# Spectra from shape invariance and the s states of a screened donor

## Conventions and premises

I work with Hamiltonians $H=-d^2/dx^2+V(x)$. For a particle of mass $m$, the coordinate $x$ is measured in a length $\lambda$ and the energy in $\hbar^2/(2m\lambda^2)$. The interval is either the whole line or the half-line $x>0$; on the half-line, wave functions vanish at $x=0$. A prime means $d/dx$, and $\|u\|^2=\int|u|^2dx$.

I take a real superpotential $W(x;a)$, smooth inside the interval and dependent on a parameter $a$, and define

$$Q(a)=\frac{d}{dx}+W(x;a),\qquad Q^\dagger(a)=-\frac{d}{dx}+W(x;a).$$

I use two premises and check them for each family of potentials below.

- **P1.** As $x\to+\infty$, $W$ tends to a finite limit $w(a)$ and $W'\to0$. On the whole line, $W^2\pm W'$ grow without bound as $x\to-\infty$. By a bound state I mean a square-integrable eigenfunction that obeys the boundary conditions and lies below the threshold $w(a)^2$.
- **P2.** $Q$ maps bound states of $Q^\dagger Q$, and $Q^\dagger$ maps bound states of $QQ^\dagger$, to functions that obey the boundary conditions. The boundary terms vanish when I integrate products of these functions by parts.

## Problem 1. Factorisation and the zero mode

*Find the potentials of $H_-=Q^\dagger Q$ and $H_+=QQ^\dagger$. Show that neither has a bound state of negative energy, and find the candidates for zero energy.*

**Solution.** Acting on a function $u$, I get

$$Q^\dagger Qu=-(u'+Wu)'+W(u'+Wu)=-u''+(W^2-W')u .$$

Reversing the order reverses the sign of $W'$, so

$$H_\mp=-\frac{d^2}{dx^2}+V_\mp,\qquad V_\mp=W^2\mp W'. \tag{1}$$

By P1 both potentials tend to $w^2$, so the two Hamiltonians share their threshold.

For a normalised bound state $u$ of $H_-$ with energy $E$, integration by parts gives $E=\|Qu\|^2\ge0$. For a normalised bound state $v$ of $H_+$ it gives $E=\|Q^\dagger v\|^2\ge0$.

Zero energy in $H_-$ therefore requires $Qu=0$. This first-order equation has one solution up to a factor,

$$\phi(x;a)=\exp\left(-\int^xW(s;a)\,ds\right). \tag{2}$$

I call $\phi$ *admissible* when it is a bound state, and then write $\hat\phi=\phi/\|\phi\|$. An admissible $\phi$ is the ground state of $H_-$, since no energy lies below zero.

Zero energy in $H_+$ requires $Q^\dagger v=0$, that is, $v\propto1/\phi$. By the Cauchy–Schwarz inequality, the length of any finite subinterval, written as $\int\phi\cdot\phi^{-1}dx$, is at most $\|\phi\|\,\|1/\phi\|$. My interval is infinite, so the two norms cannot both be finite. If $\phi$ is admissible, $H_+$ has no bound state at zero energy.

## Problem 2. Pairing of the positive levels

*Show that the bound states of $H_-$ and $H_+$ with $E>0$ correspond one to one, and find the normalised map between them.*

**Solution.** Regrouping the products $QQ^\dagger Q$ and $Q^\dagger QQ^\dagger$ gives

$$H_+Q=QH_-,\qquad H_-Q^\dagger=Q^\dagger H_+ .$$

Let $u$ be a normalised bound state with $H_-u=Eu$ and $E>0$. Then $H_+(Qu)=E\,Qu$, and $\|Qu\|^2=E$ is finite and nonzero. By P2 the function $Qu$ obeys the boundary conditions, so it is a bound state of $H_+$. The same argument with $Q^\dagger$ leads from $H_+$ back to $H_-$. The normalised partners are

$$v=\frac{Qu}{\sqrt E},\qquad u=\frac{Q^\dagger v}{\sqrt E}. \tag{3}$$

These maps are mutually inverse, because $Q^\dagger Qu=Eu$ and $QQ^\dagger v=Ev$. With Problem 1, I conclude that when $\phi$ is admissible, the bound spectrum of $H_+$ is that of $H_-$ with the zero level removed.

## Problem 3. The ladder from shape invariance

*Suppose that the family is shape invariant,*

$$V_+(x;a)=V_-\big(x;f(a)\big)+R(a), \tag{4}$$

*with a remainder $R$ independent of $x$. Put $a_{k+1}=f(a_k)$, and suppose that $\phi(x;a_k)$ is admissible for $k=0,\dots,M-1$. Construct $M$ bound states of $H_-(a_0)$ and find their energies.*

**Solution.** Equation (4) says that $H_+(a_k)=H_-(a_{k+1})+R(a_k)$, so these two operators have the same eigenfunctions. Its limit for $x\to+\infty$ is

$$R(a_k)=w(a_k)^2-w(a_{k+1})^2. \tag{5}$$

The threshold thus shifts by the same amount as the levels, and a bound state of one operator is a bound state of the other.

Next I need the sign of the remainder. For $k\le M-2$, the function $\phi(x;a_{k+1})$ is a bound state of $H_+(a_k)$ with energy $R(a_k)$. By Problem 1 this energy is not negative, and it is not zero because $\phi(x;a_k)$ is admissible. Hence $R(a_k)>0$, and I may use (3).

I fix $n$ with $1\le n\le M-1$ and start from $\hat\phi(x;a_n)$, which has zero energy in $H_-(a_n)$. In $H_+(a_{n-1})$ it has the energy $R(a_{n-1})$. Applying $Q^\dagger(a_{n-1})$ turns it into a bound state of $H_-(a_{n-1})$ with that same energy. This new function is a bound state of $H_+(a_{n-2})$ with energy $R(a_{n-2})+R(a_{n-1})$, and I apply $Q^\dagger(a_{n-2})$ to it.

Each step lowers the index of the parameter by one and adds one remainder. After $n$ steps I reach a bound state of $H_-(a_0)$ with

$$E_n=\sum_{k=0}^{n-1}R(a_k),\qquad E_0=0 . \tag{6}$$

The state on which $Q^\dagger(a_k)$ acts has the energy $R(a_k)+\dots+R(a_{n-1})=E_n-E_k$ in $H_+(a_k)$. Dividing by the square root of this energy at each step, as (3) prescribes, I obtain the normalised state

$$\psi_n(x;a_0)=\frac{Q^\dagger(a_0)\,Q^\dagger(a_1)\cdots Q^\dagger(a_{n-1})\,\hat\phi(x;a_n)}{\sqrt{\prod_{k=0}^{n-1}(E_n-E_k)}} . \tag{7}$$

The rightmost operator acts first. An empty product counts as 1, so that $\psi_0=\hat\phi(x;a_0)$. Since the remainders are positive, the $M$ energies increase strictly with $n$. By (5) the sum (6) telescopes to $E_n=w(a_0)^2-w(a_n)^2$: level $n$ lies $w(a_n)^2$ below the threshold.

## Problem 4. Where the ladder ends

*Suppose in addition that $\phi(x;a_M)$ is not admissible and that $V_+(x;a_M)\ge w(a_M)^2$ throughout the interval. Show that (6) and (7) give all bound states of $H_-(a_0)$.*

**Solution.** Let $\nu_k$ be the number of bound states of $H_-(a_k)$. For $k<M$, one of them is the zero mode. The others pair with the bound states of $H_+(a_k)$, which are those of $H_-(a_{k+1})$. Therefore $\nu_k=1+\nu_{k+1}$, and $\nu_0=M+\nu_M$.

The operator $H_-(a_M)$ has no bound state at zero energy. Any bound state it had would thus have a normalised partner $v$ in $H_+(a_M)$, with energy

$$E=\int\left(|v'|^2+V_+|v|^2\right)dx\ge w(a_M)^2 .$$

This contradicts the requirement that a bound state lie below the threshold. So $\nu_M=0$ and $\nu_0=M$. The argument includes the case $M=0$, in which there is no bound state.

## Problem 5. The Morse potential

*On the whole line take $W(x;a)=a-Be^{-\alpha x}$ with $a_0=A$, where $A$, $B$ and $\alpha$ are positive. Find all bound levels and the first excited state.*

**Solution.** Here $W'=\alpha Be^{-\alpha x}$ and $w(a)=a$. Equations (1) and (2) give

$$V_\mp=a^2-B(2a\pm\alpha)e^{-\alpha x}+B^2e^{-2\alpha x},$$

$$\phi(x;a)=\exp\left(-ax-\frac B\alpha e^{-\alpha x}\right).$$

Both potentials grow without bound on the left, so P1 holds. Bound states decay exponentially on the right, where $W$ is bounded. On the left, the term $B^2e^{-2\alpha x}$ makes them decay faster than any exponential of $x$, which outweighs the growth of $W$. So P2 holds too.

Replacing $a$ by $a-\alpha$ turns $2a+\alpha$ into $2a-\alpha$. This is (4) with

$$f(a)=a-\alpha,\qquad R(a)=a^2-(a-\alpha)^2,\qquad a_k=A-k\alpha .$$

The zero mode is admissible for $a>0$ and not for $a\le0$. Let $M$ be the first index with $a_M\le0$. Then

$$V_+(x;a_M)-a_M^2=B(\alpha-2a_M)e^{-\alpha x}+B^2e^{-2\alpha x}>0,$$

so Problem 4 applies. The complete bound spectrum is

$$E_n=A^2-(A-n\alpha)^2,\qquad n=0,1,\dots,\quad n<A/\alpha . \tag{8}$$

The constant $B$ drops out, since a change of $B$ amounts to a translation of $x$.

For the first excited state I use $-\phi'(x;a_1)=W(x;a_1)\,\phi(x;a_1)$, which follows from (2). The action of $Q^\dagger(a_0)$ on this function is then multiplication by $W(x;a_0)+W(x;a_1)$. For $A>\alpha$, (7) gives

$$\psi_1=\frac{a_0+a_1-2Be^{-\alpha x}}{\sqrt{\alpha(a_0+a_1)}}\;\hat\phi(x;A-\alpha).$$

## Problem 6. A screened donor as a member of a shape-invariant family

*An electron of effective mass $m$ moves in an isotropic parabolic band of a medium with relative permittivity $\varepsilon_r$. Model a fixed, screened donor of charge $+e$ by the Hulthén potential*

$$U(r)=-\frac{e^2}{4\pi\varepsilon_r\varepsilon_0\lambda}\,\frac{1}{e^{r/\lambda}-1}, \tag{9}$$

*with screening length $\lambda$ and energies measured from the band edge. Reduce the equation for s states to one dimension and find a shape-invariant family that contains it.*

**Solution.** The potential (9) tends to the Coulomb form for $r\ll\lambda$ and decays as $e^{-r/\lambda}$ for $r\gg\lambda$. I define the effective Bohr radius, the effective Rydberg energy and a coupling constant by

$$r_B=\frac{4\pi\varepsilon_r\varepsilon_0\hbar^2}{me^2},\qquad E_B=\frac{\hbar^2}{2mr_B^2},\qquad g=\frac{2\lambda}{r_B}.$$

The energy unit is then $\hbar^2/(2m\lambda^2)=4E_B/g^2$. With $x=r/\lambda$, I write the envelope function of an s state as $\Psi(r)=u(x)/(\sqrt{4\pi\lambda}\,r)$. It is normalised when $\|u\|=1$, and its finiteness at the origin requires $u(0)=0$. The Schrödinger equation at energy $\mathcal E$ becomes

$$-u''-g\,y\,u=\eta\,u,\qquad y=\frac1{e^x-1},\qquad \mathcal E=\frac{4E_B}{g^2}\,\eta . \tag{10}$$

Since $y'=-y(1+y)$, a superpotential linear in $y$ gives potentials quadratic in $y$. I try $W=\kappa-ay$ with $a\ge1$. Then $W'=a\,y(1+y)$, and

$$W^2=\kappa^2+a^2y(1+y)-(a^2+2a\kappa)\,y .$$

To keep the coefficient of the last term equal to $g$ for every $a$, I choose

$$\kappa=\kappa_a=\frac{g-a^2}{2a}.$$

Equation (1) now gives

$$V_\mp(x;a)=\kappa_a^2+a(a\mp1)\,y(1+y)-g\,y . \tag{11}$$

This is the Eckart family, as the identities $y(1+y)=1/[4\sinh^2(x/2)]$ and $y=[\coth(x/2)-1]/2$ show. The replacement $a\to a+1$ turns $a(a-1)$ into $a(a+1)$, so (4) holds with

$$f(a)=a+1,\qquad R(a)=\kappa_a^2-\kappa_{a+1}^2 .$$

At $a_0=1$ the middle term of $V_-$ vanishes. The operator in (10) is therefore $H_-(1)-\kappa_1^2$.

P1 holds with $w(a)=\kappa_a$. For P2 I look at the origin, where $W\simeq-a/x$ and $V_-=a(a-1)/x^2+O(1/x)$. Solutions of the eigenvalue equation of $H_-$ behave there as $x^a$ or $x^{1-a}$, and the boundary condition selects $x^a$. For $H_+$ it selects $x^{a+1}$. The operator $Q^\dagger$ takes $x^{a+1}$ to a multiple of $x^a$ at leading order. The operator $Q$ cancels the leading term of $x^a$, so $Qu$ vanishes at the origin as well. The boundary terms vanish there, and at infinity they vanish by exponential decay.

## Problem 7. The s levels and the lowest two states

*Find all bound s levels of (9), the condition for each to exist, and the 1s and 2s wave functions.*

**Solution.** The parameters are $a_k=k+1$, and I label the states by $N=n+1$. Because $\int y\,dx=\ln(1-e^{-x})$, equation (2) gives

$$\phi(x;a)=e^{-\kappa_ax}\,(1-e^{-x})^a .$$

This vanishes at the origin. It is admissible for $\kappa_a>0$, that is, for $a^2<g$, and not otherwise. At the first integer $a$ with $a^2\ge g$, equation (11) gives

$$V_+-\kappa_a^2=a(a+1)\,y^2+(a^2+a-g)\,y>0,$$

so by Problem 4 the ladder is complete.

The sum (6) is $E_{N-1}=\kappa_1^2-\kappa_N^2$. Subtracting $\kappa_1^2$ leaves $\eta_N=-\kappa_N^2$, and restoring the units gives

$$\mathcal E_N=-\frac{E_B}{N^2}\left(1-\frac{N^2}{g}\right)^2,\qquad N\ge1,\quad N^2<g . \tag{12}$$

Level $N$ is bound when $\lambda$ exceeds $\lambda_N=N^2r_B/2$. For $\lambda\le r_B/2$ no bound s state remains. At fixed $N$ and $\lambda\to\infty$, the levels tend to the hydrogenic values $-E_B/N^2$.

The ground state is $u_1\propto\phi(x;1)\propto e^{-gx/2}\sinh(x/2)$, or

$$\Psi_1(r)\propto\frac{e^{-r/r_B}}{r}\,\sinh\frac{r}{2\lambda}.$$

For the 2s state, which exists for $g>4$, I multiply $\phi(x;2)$ by the sum of two superpotentials, as in Problem 5. With $\kappa_1+\kappa_2=3(g-2)/4$, I find

$$u_2\propto\left(\frac{g-2}{4}-y\right)e^{-\kappa_2x}(1-e^{-x})^2 .$$

Its node lies at $y=(g-2)/4$, that is, at

$$r_{\rm node}=\lambda\ln\frac{g+2}{g-2}, \tag{13}$$

which tends to $2r_B$ as $\lambda\to\infty$.

## Problem 8. The density at the donor

*Use the operator product (7) to find $|\Psi_N(0)|^2$ for every bound s state.*

**Solution.** By the definition of $u$, I have $|\Psi_N(0)|^2=u_N'(0)^2/(4\pi\lambda^3)$. I need the leading power of $x$ in (7) and the two normalising factors. I abbreviate $p=g/N$, so that $2\kappa_N=p-N$.

Near the origin $\phi(x;N)\simeq x^N$, and $Q^\dagger(a)$ turns $x^{a+1}$ into $-(2a+1)x^a$ at leading order. Applying the operators for $a=N-1,\dots,1$ leaves $(-1)^{N-1}(2N-1)!!\;x$.

The substitution $t=e^{-x}$ turns the norm of the starting function into Euler's beta integral:

$$\|\phi(x;N)\|^2=\int_0^1t^{2\kappa_N-1}(1-t)^{2N}dt=\frac{(2N)!}{p\prod_{j=1}^N(p^2-j^2)} .$$

The energy differences in (7), with $a=k+1$, factorise as

$$\kappa_a^2-\kappa_N^2=\frac{(N^2-a^2)(p^2-a^2)}{4a^2}.$$

Using $\prod_{a=1}^{N-1}(N^2-a^2)=(2N-1)!/N$, I find their product to be

$$D_N=\frac{(2N-1)!}{N\,4^{N-1}[(N-1)!]^2}\prod_{a=1}^{N-1}(p^2-a^2).$$

Now I combine the three pieces. The factors $p^2-a^2$ with $a<N$ cancel, and $2^{N-1}(N-1)!\,(2N-1)!!=(2N-1)!$ removes the double factorial:

$$u_N'(0)^2=\frac{[(2N-1)!!]^2}{D_N\,\|\phi(x;N)\|^2}=\frac{p}{2}(p^2-N^2).$$

With $p=2\lambda/(Nr_B)$ this becomes

$$|\Psi_N(0)|^2=\frac{1}{\pi N^3r_B^3}\left(1-\frac{N^4}{g^2}\right). \tag{14}$$

The prefactor is the unscreened limit, and the bracket is the reduction by screening. As $g$ falls to $N^2$, the density at the donor vanishes linearly in $g-N^2$, while the binding energy from (12) vanishes quadratically.

## Problem 9. A donor in a model semiconductor

*Take a model semiconductor with an assumed effective mass of 0.3 electron masses, an assumed relative permittivity of 12 and an assumed screening length of 12 nm. Find all bound s states of the model, their decay lengths and their densities at the donor. Compare the effects of screening on the 1s binding energy and on the 1s–2s spacing. Then shorten the screening length to an assumed 3 nm.*

**Solution.** The scales are $r_B$ = 2.12 nm and $E_B$ = 28.3 meV. The coupling is $g$ = 11.34, and the energy unit $\hbar^2/(2m\lambda^2)$ is 0.882 meV. Since $3<\sqrt g<4$, the model binds three s states, with $\kappa_1$ = 5.17, $\kappa_2$ = 1.83 and $\kappa_3$ = 0.390.

The ground state lies $\kappa_1^2$ energy units below the band edge, which is 23.6 meV. The remainder $R(1)$ raises the energy by 20.6 meV to the 2s level, and $R(2)$ raises it by a further 2.83 meV to the 3s level. The next parameter has $\kappa_4<0$, so the ladder ends there.

At large $x$, each $Q^\dagger(a)$ in (7) multiplies $e^{-\kappa_Nx}$ by the positive constant $\kappa_a+\kappa_N$. Hence $u_N$ decays over the length $\lambda/\kappa_N$. The table collects this length, the binding energy from (12), the reduction factor from (14) and the screening length $\lambda_N$ at which the level reaches the band edge.

| State | $N^{-2}E_B$ (meV) | $-\mathcal E_N$ (meV) | $\lambda/\kappa_N$ (nm) | $1-N^4/g^2$ | $\lambda_N$ (nm) |
|---|---|---|---|---|---|
| 1s | 28.3 | 23.6 | 2.32 | 0.992 | 1.06 |
| 2s | 7.09 | 2.97 | 6.54 | 0.876 | 4.23 |
| 3s | 3.15 | 0.134 | 30.8 | 0.370 | 9.53 |

The densities at the donor are 3.33 × 10¹⁹ cm⁻³ for 1s, 3.67 × 10¹⁸ cm⁻³ for 2s and 4.60 × 10¹⁷ cm⁻³ for 3s. By (13), the 2s node lies at 4.28 nm, against 4.23 nm without screening.

To compare the binding energy with the spacing, I multiply out (12):

$$\mathcal E_N=-\frac{E_B}{N^2}+E_B\frac{r_B}{\lambda}-E_B\frac{N^2r_B^2}{4\lambda^2}.$$

The middle term is the same for every $N$. It equals the constant term of (9) at small $r$, as the expansion $y=1/x-1/2+O(x)$ shows, and here it amounts to 5.00 meV. It cancels from the spacing,

$$\mathcal E_2-\mathcal E_1=\frac{3}{4}E_B\left(1-\frac{r_B^2}{\lambda^2}\right).$$

Screening thus changes the binding energy at first order in $r_B/\lambda$ and the spacing at second order. In this model it lowers the 1s binding energy by 16.9 % and the 1s–2s spacing by 3.11 %.

At the shorter screening length of 3 nm, the coupling is $g$ = 2.83, which lies between 1 and 4. The zero mode $\phi(x;2)$ is no longer admissible, so the ladder has a single rung. The model donor keeps one bound s state, the 1s state, with a binding energy of 11.9 meV.

How does the ladder grow as the screening weakens? I plot the binding energies $-\mathcal E_N$ from (12) against $\lambda$ at fixed $r_B$ = 2.12 nm and $E_B$ = 28.3 meV, drawing zero where a state is not bound and marking the two screening lengths of 3 nm and 12 nm. The 1s, 2s and 3s levels leave the band edge in turn at $\lambda_N$ = 1.06, 4.23 and 9.53 nm, and each binding energy then rises towards its hydrogenic value $E_B/N^2$.

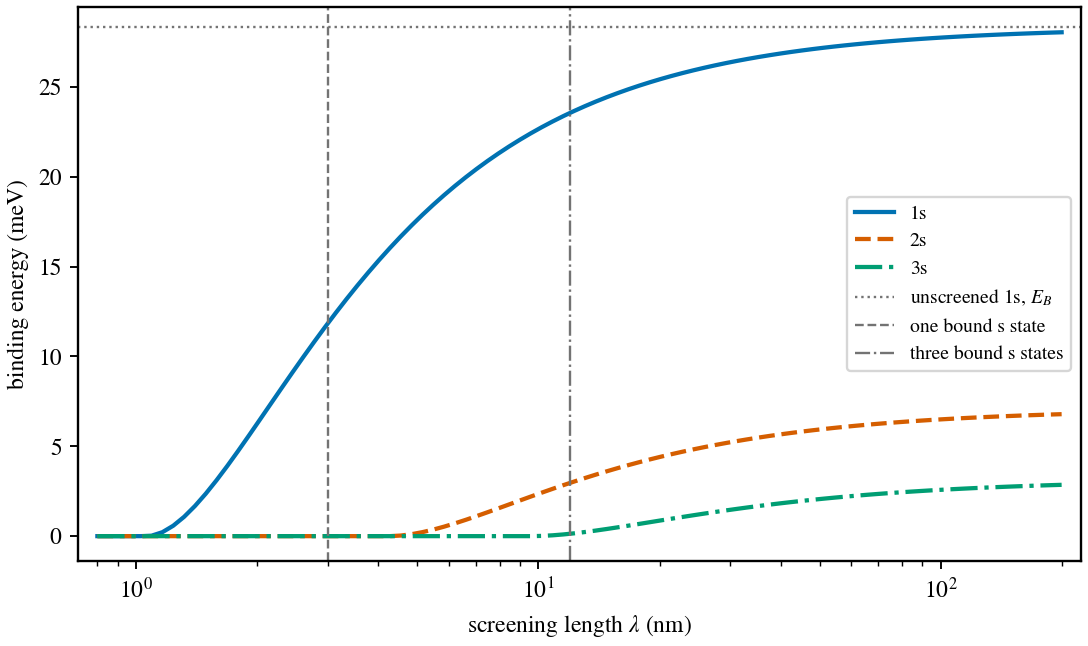

